\textbf{Question.} For a slender beam of a cubic crystal, with direction cosines $l,m,n$ to the cube axes, Young's modulus follows from
\begin{equation}
\frac1E=s_{11}-2\left(s_{11}-s_{12}-\frac{s_{44}}2\right)J,\qquad J=l^2m^2+m^2n^2+n^2l^2 .
\label{eq:E}
\end{equation}
Where does ``slender'' enter, and how large is the first correction for a bent germanium beam along $\langle100\rangle$?

\textbf{Answer.} It enters as the assumption that the stress is uniaxial. A purely axial stress $\sigma$ has Voigt components $\sigma(l^2,m^2,n^2,mn,nl,lm)$. With compliances $s_{ij}$ defined for engineering shear strains, Hooke's law gives the axial strain $\sigma[s_{11}(l^4+m^4+n^4)+(2s_{12}+s_{44})J]$, and $l^4+m^4+n^4=1-2J$ yields \eqref{eq:E}. Since $J$ runs from 0 along $\langle100\rangle$ to $1/3$ along $\langle111\rangle$, these directions carry the extremes of $E$.

\textbf{Allowing transverse stress.} Take the beam along $x\parallel[100]$, with width $b$ along $y\parallel[010]$ and thickness $t\ll b$ along $z\parallel[001]$, measuring $y$ and $z$ from the centre. Treat it as a linearly elastic thin plate ($\sigma_{zz}=0$, normals stay normal) with small strains and small transverse slopes. End moments $M$ bend it to a curvature $\kappa$, uniform far from the ends. No shear arises in these axes, so the constants needed are, in terms of the stiffnesses $C_{ij}$,
\begin{equation}
E=\frac1{s_{11}}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},\qquad
\nu=-\frac{s_{12}}{s_{11}}=\frac{C_{12}}{C_{11}+C_{12}} .
\end{equation}

Let $w(y)$ be the displacement of the midsurface from the cylinder of radius $1/\kappa$, with $w$ and $z$ positive outward. Zero axial force makes the average of $w$ vanish, and the free edges make the net transverse force vanish, so
\begin{equation}
\varepsilon_{xx}=\kappa(z+w),\qquad
\varepsilon_{yy}=-\nu\kappa w-zw'',\qquad
\sigma_{yy}=-\frac{Ez\,(w''-\nu\kappa)}{1-\nu^2}.
\end{equation}
With $I=bt^3/12$ and $D=Et^3/[12(1-\nu^2)]$, the elastic energy per unit length is
\begin{equation}
U=\frac{EI\kappa^2}2+\int_{-b/2}^{b/2}\left[\frac D2(w''-\nu\kappa)^2+\frac{Et\kappa^2}2w^2\right]dy .
\label{eq:U}
\end{equation}

Uniaxial stress requires $w''=\nu\kappa$, so the section curls into $w_0=\nu\kappa(y^2/2-b^2/24)$. The last term of \eqref{eq:U} opposes this curling, which stretches the edges and compresses the middle. Its weight relative to the $D$ term scales as $\beta^2$, where $\beta=\kappa b^2/t$.

\textbf{First correction.} Because $w_0$ minimises the rest of $U$, the first-order change is the last term evaluated at $w_0$. With $\int w_0^2\,dy=\nu^2\kappa^2b^5/720$, this gives $U\simeq\frac12EI\kappa^2(1+\nu^2\beta^2/60)$. Then $M=dU/d\kappa$ yields
\begin{equation}
E_{\rm eff}\equiv\frac M{I\kappa}=E\left[1+\frac{\nu^2\beta^2}{30}+O(\beta^4)\right].
\label{eq:first}
\end{equation}
The beam stiffens as it bends, and ``slender'' here means small $\beta$.

To check the truncation, minimise \eqref{eq:U} in full: $Dw''''+Et\kappa^2w=0$, with $w''=\nu\kappa$ and $w'''=0$ at the edges. The solution combines $\cosh(uy/b)\cos(uy/b)$ and $\sinh(uy/b)\sin(uy/b)$, where $u^4=3(1-\nu^2)\beta^2$. Substitution gives $U=\frac12Db\kappa^2(1-\nu^2F)$ and, since $u\propto\sqrt\kappa$,
\begin{equation}
E_{\rm eff}=\frac E{1-\nu^2}\left[1-\nu^2\left(F+\frac u4\frac{dF}{du}\right)\right],\qquad
F=\frac2u\,\frac{\cosh u-\cos u}{\sinh u+\sin u}.
\label{eq:full}
\end{equation}
This tends to the plate modulus $E/(1-\nu^2)$ as $\beta\to\infty$.

\textbf{Germanium.} The compiled values $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (R{\aa}sander 2015) give $E$ = 103 GPa and $\nu$ = 0.271. Assume a model beam 1 $\mu$m thick and 20 $\mu$m wide, bent to a radius of 1 mm, so that $\beta$ = 0.40. Equation \eqref{eq:first} raises its modulus by 0.0392\,\%, and \eqref{eq:full} by 0.0390\,\%.

At an assumed width of 100 $\mu$m, with the same thickness and radius, $\beta$ = 10. The first correction then overestimates the stiffening: \eqref{eq:full} gives 5.11\,\%, against 7.94\,\% in the plate limit.

The relative stiffening $E_{\rm eff}/E-1$ is plotted against $\beta$ on logarithmic axes for germanium along $\langle100\rangle$ ($\nu$ = 0.271), with the two model beams marked at $\beta$ = 0.40 and 10. The first correction \eqref{eq:first} follows the full result \eqref{eq:full} closely up to $\beta$ of order one. Beyond that it keeps growing as $\beta^2$, while the full result bends over and slowly approaches the plate limit from below.

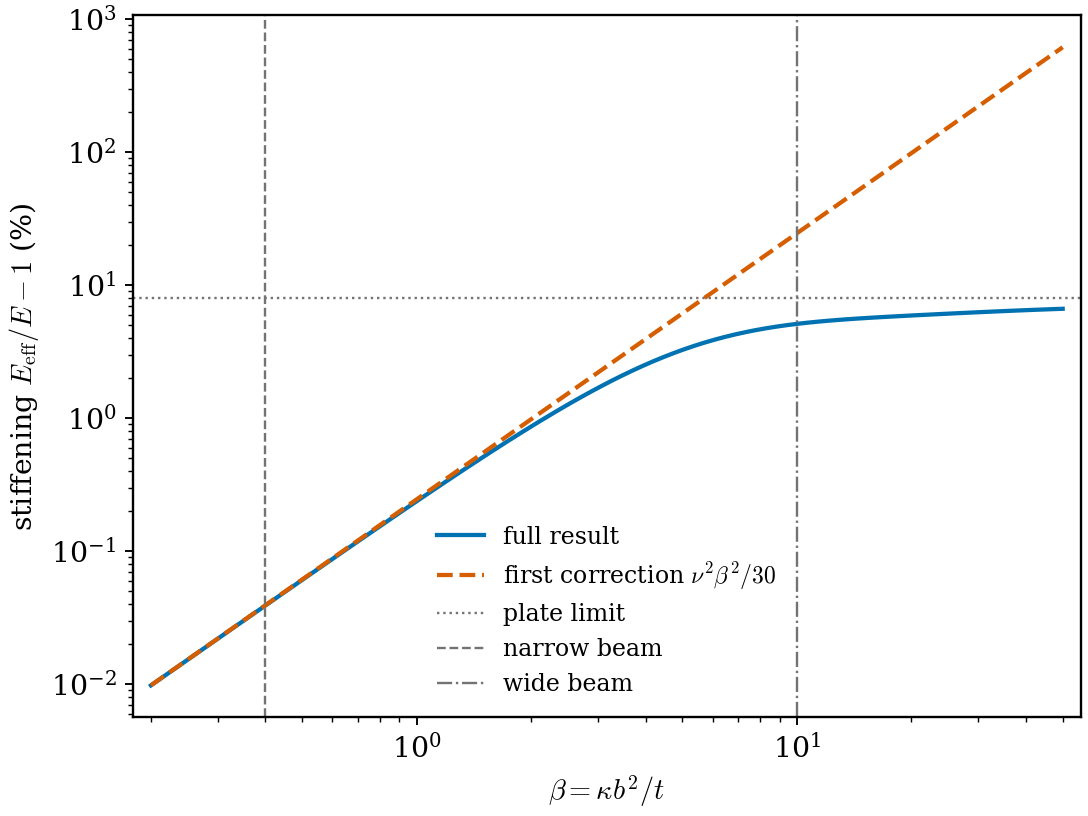

